Implant profile below a receding surface

Student: An implant with Gaussian ranges gives a Gaussian profile. If sputtering removes a layer, I cut that layer off the finished Gaussian. Why would I need a new formula?

Lecturer: Because the surface moves while the ions arrive. Early ions start from a higher surface than late ones, so their range distributions have different origins. Let me state the premises.

1. The beam is uniform over a flat target, so only depth matters.
2. Each incident ion ejects Y host atoms, with Y > 0 constant. The host has N atoms per unit volume.
3. An implanted atom adds no volume (no swelling) and, once at rest, stays fixed relative to the host below the surface (no mixing or diffusion). If the surface reaches it, it leaves with the removed layer.
4. The range distribution, measured from the surface present when the ion arrives, is the same for every ion:

g(r) = exp[−(r − Rp)²/(2s²)] / (s√(2π)).

Here Rp is the mean depth and s > 0 the standard deviation.

Student: That Gaussian extends to negative r, outside the solid.

Lecturer: Its area over the whole line is 1, and we count the part at r < 0 as ions that do not stay in the target. The profile inside will use g at positive r alone.

Student: Then where is the surface after a fluence f?

Lecturer: The ions have ejected Yf host atoms per unit area. Each occupied a volume 1/N, so the surface has receded by Yf/N. Let z be the depth below the original surface. The instantaneous surface is at z = Yf/N, and after the total fluence F it is at z = δ, with

δ = YF/N.

Now take a fixed point with z > δ. The ions arriving between f and f + df see it at depth z − Yf/N, so they add g(z − Yf/N) df to the concentration there.

Student: You must also subtract what was sputtered.

Lecturer: Not at this point. For every f ≤ F the surface lies at Yf/N ≤ δ < z, so it has never reached the point. By premise 3 nothing else moves atoms in or out. The contributions add up to

concentration at z = ∫₀^F g(z − Yf/N) df.

Let x be the depth below the final surface, so z = x + δ. Then

C(x) = ∫₀^F g(x + Y(F − f)/N) df, x > 0.

Student: The plus sign bothers me. Recession brings atoms closer to the surface, so I expect a minus.

Lecturer: The argument of g is the depth at which the atom came to rest. An atom now at x has had Y(F − f)/N of material removed above it since it arrived. It must therefore have started deeper, at x plus that amount.

Substitute u = Y(F − f)/N, so df = −(N/Y) du. The limits f = 0 and f = F become u = δ and u = 0. The minus sign reverses the limits:

C(x) = (N/Y) ∫₀^δ g(x + u) du.

Next put t = (x + u − Rp)/(s√2), so du = s√2 dt and g du = exp(−t²) dt/√π. With the convention erf(a) = (2/√π) ∫₀^a exp(−t²) dt, the integral is half a difference of error functions:

C(x) = (N/2Y) { erf[(x − Rp + YF/N)/(s√2)] − erf[(x − Rp)/(s√2)] }.

Student: I would like a check that does not repeat the same integral.

Lecturer: Follow the profile in the frame of the moving surface. During dF, material at x + (Y/N)dF moves to x, and new ions add g(x)dF. Therefore

∂C/∂F = (Y/N) ∂C/∂x + g(x), with C = 0 at F = 0.

Differentiating the result gives ∂C/∂F = g(x + δ) and (Y/N) ∂C/∂x = g(x + δ) − g(x). The equation holds, and at F = 0 the two error functions cancel.

Student: But Y stands in the denominator. With no sputtering, the concentration blows up.

Lecturer: The bracket vanishes too. Since N/Y = F/δ, the integral form says that C(x) is F times the average of g between x and x + δ. As Y → 0 at fixed F and N, that interval shrinks to the point x, and C(x) → F g(x), the ordinary implant profile.

Student: And at the other end, for unlimited fluence?

Lecturer: With Y and N fixed, δ grows without bound and the first error function tends to 1. Hence

C(x) → (N/2Y) erfc[(x − Rp)/(s√2)], where erfc = 1 − erf.

The profile becomes stationary within these premises.

Student: Where is the peak before that? Still at Rp?

Lecturer: Set the slope to zero: g(x + δ) = g(x). The Gaussian is symmetric about Rp, so for δ > 0 the two points must lie at equal distances on either side of it. This gives

x_peak = Rp − δ/2.

For smaller x, the point x + δ is closer to Rp than x is, so the slope is positive. For larger x it is negative. This is therefore a maximum, and it lies inside the solid if δ < 2Rp. Inserting it makes the two error functions equal and opposite:

C_peak = (N/Y) erf[δ/(2√2 s)].

Student: For dose control I need the retained dose. Is it F?

Lecturer: No. Integrate C over x > 0 and exchange the order of integration:

Q = (N/Y) ∫₀^δ S(u) du, S(u) = ½ erfc[(u − Rp)/(s√2)].

S(u) is the fraction of ions that come to rest deeper than u. After a further recession u, those are the ones still present. Since S′ = −g, integration by parts gives

∫₀^δ S du = δS(δ) + ∫₀^δ u g(u) du.

Write u = Rp + (u − Rp) and use (u − Rp)g = −s²g′. The last integral is Rp[S(0) − S(δ)] + s²[g(0) − g(δ)]. Collecting terms,

Q = (N/Y) { Rp S(0) + (δ − Rp) S(δ) + s²[g(0) − g(δ)] }.

Student: Put numbers in. Take 3 keV P⁺ plasma doping of silicon.

Lecturer: We use a model silicon target in which every incident ion is P⁺ at 3 keV. The fluence is F = 5 × 10¹⁵ cm⁻². The assumed parameters are N = 5 × 10²² cm⁻³, Y = 1.2, Rp = 7 nm and s = 3.5 nm. The results belong to this model.

The recession is δ = YF/N = 1.20 nm. The peak lies at Rp − δ/2 = 6.40 nm below the final surface, with C_peak = 5.67 × 10²¹ cm⁻³.

Compare the profile with F g(x), which has the same fluence but no recession:

At the surface, x → 0: C = 1.08 × 10²¹ cm⁻³; without recession, 7.71 × 10²⁰ cm⁻³.
At x = 15 nm: C = 2.85 × 10²⁰ cm⁻³; without recession, 4.18 × 10²⁰ cm⁻³.

Recession raises the concentration at the surface and lowers it at the deeper point. The retained dose is Q = 4.83 × 10¹⁵ cm⁻², or 96.6 % of the incident fluence.

Student: You gave the phosphorus no volume. Is that harmless here?

Lecturer: Test it. If each retained atom took up the volume 1/N, together they would add a thickness Q/N = 0.966 nm. That is more than half of the recession δ. The absence of swelling is therefore a substantive premise of this example, and the depths and concentrations above hold under it.

Student: And my original recipe, cutting δ off the finished Gaussian?

Lecturer: It gives F g(x + δ), as if every ion had arrived before any material was removed. The derived profile averages F g(x + u) over all u from 0 to δ, because each ion is followed by its own amount of recession. At the surface your recipe gives 1.44 × 10²¹ cm⁻³, whereas the average gives 1.08 × 10²¹ cm⁻³.

The derived profile C(x) is set against your cut Gaussian F g(x + δ) and the profile without recession, F g(x), all for F = 5 × 10¹⁵ cm⁻², N = 5 × 10²² cm⁻³, Y = 1.2, Rp = 7 nm and s = 3.5 nm. Cutting shifts the whole Gaussian towards the surface by δ, whereas the peak of the derived profile moves only half as far. Your recipe therefore gives too much phosphorus near the surface and too little in the deep tail.

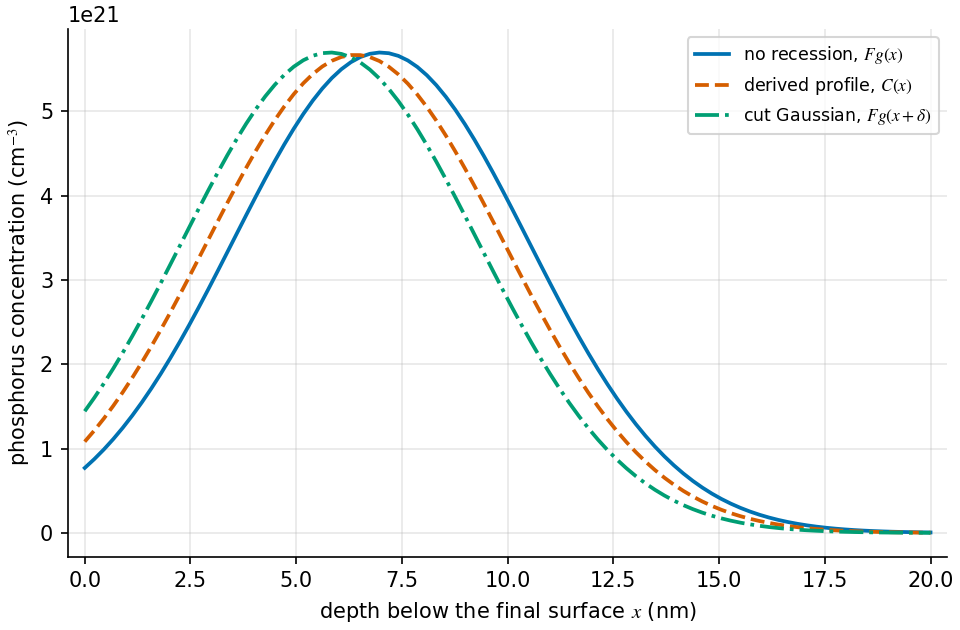

